# Measuring how far electrons drift before they are trapped

A photodetector film is only useful if its carriers move far enough before traps catch them. This distance, the drift length $\lambda$, can be found without seeing a single electron: flash light on the film, count the charge that flows through the external circuit, and repeat at other voltages. The figure models this for a film of thickness $L$ in a uniform field. The flash frees electrons evenly through the depth, holes stay put, and trapped electrons are not released.

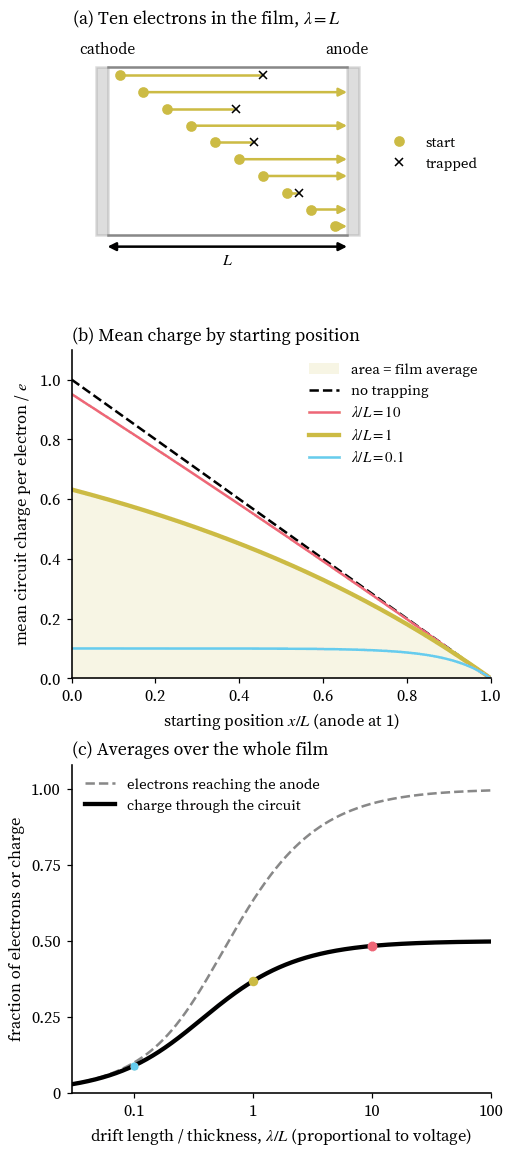

## From one path to a film average

In (a), an electron drives a charge $e$ times its path length divided by $L$ through the circuit. Compare the top and bottom rows: the trapped electron contributes about twelve times as much as the one that arrives. Distance counts, not arrival.

Panel (b) replaces single fates by means for each starting position. The area under a curve is then the signal per electron freed. Without trapping, that area is the triangle under the dashed line, and its size sets the ceiling for the whole experiment.

Panel (c) turns each area into one point. The black curve levels off at the triangle's area, while the grey one shows nearly every electron arriving. The rest of the charge would have to come from moving holes.

## Reading the drift length

The ceiling is useful because the number of electrons freed is often poorly known. Divide the height of the yellow dot by that of the black plateau: the result is about three quarters, and the unknown number cancels. So find the voltage $V$ at which the signal is three quarters of its saturated value. There $\lambda\approx L$, and the product of mobility $\mu$ and trapping time $\tau$ follows:

$$\mu\tau\approx\frac{L^2}{V}.$$

For a 20 μm film that reaches this point at 40 V, $\mu\tau\approx10^{-7}\ \text{cm}^2/\text{V}$. The red dot shows the price: coming within a few per cent of saturation takes about ten times that voltage.